# Ray convergence in three damped plasma waves

In a gated electron channel, three model waves differ in steepest initial velocity slope $G$ and friction time $\tau$. Each curve follows a ray starting 10 nm from the steepest one, with the velocity profile taken as straight between them. Simple waves, weak friction and a local gate response are assumed.

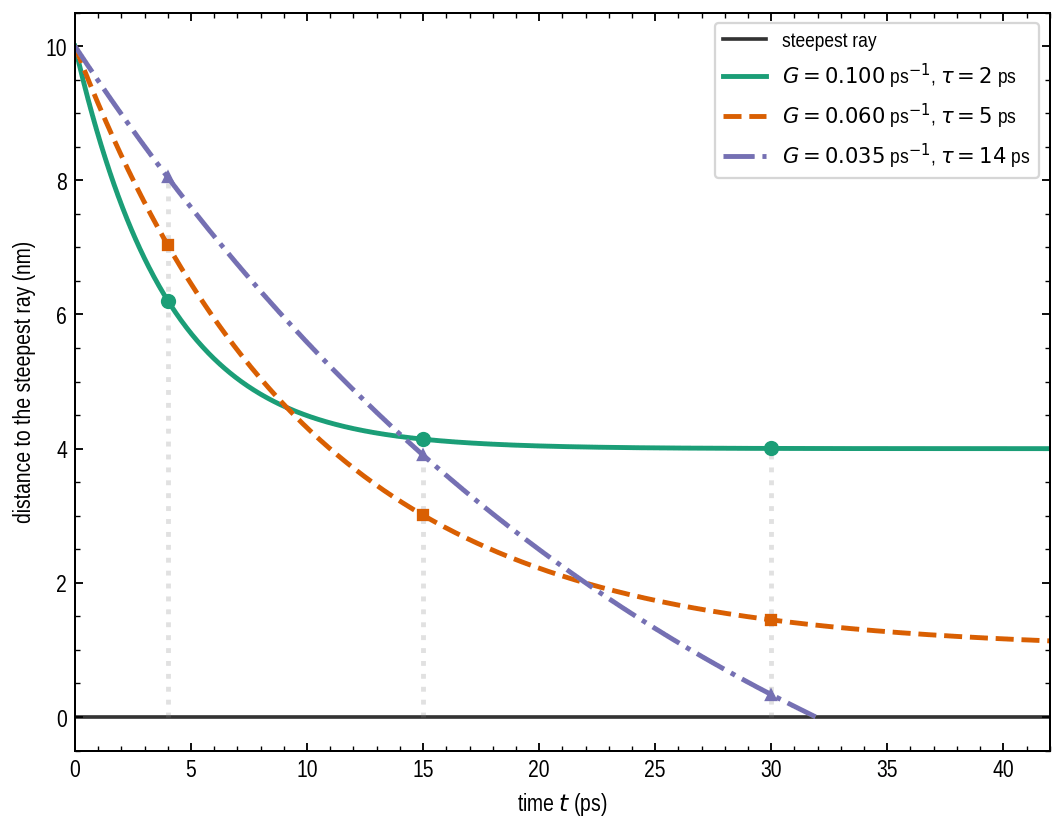

**Inés:** Teal squeezes its rays best. It has the largest $G$.

**Tomasi:** Blue does. It alone reaches the black line.

**Inés:** Look for the lowest marker on each dotted line. The leader changes twice, and even orange gets a turn, though it is second in both $G$ and $G\tau$.

**Tomasi:** Then we each had one end of the plot. The initial fractional closing rate is $\tfrac32G$, but the total closure available is $3G\tau$. Orange gets 0.9, so it can never close. Blue would get 1.47, so its rays meet and the wave breaks.

**Inés:** Does teal's early lead make its front steeper?

**Tomasi:** No. By 4 ps friction has cut the velocity difference between its rays to $e^{-1}\approx0.37$ of the initial value. Divide that by the fraction of the gap left at teal's first marker: the slope is down to about 0.6 of its initial value. Teal's rays converge while its front flattens.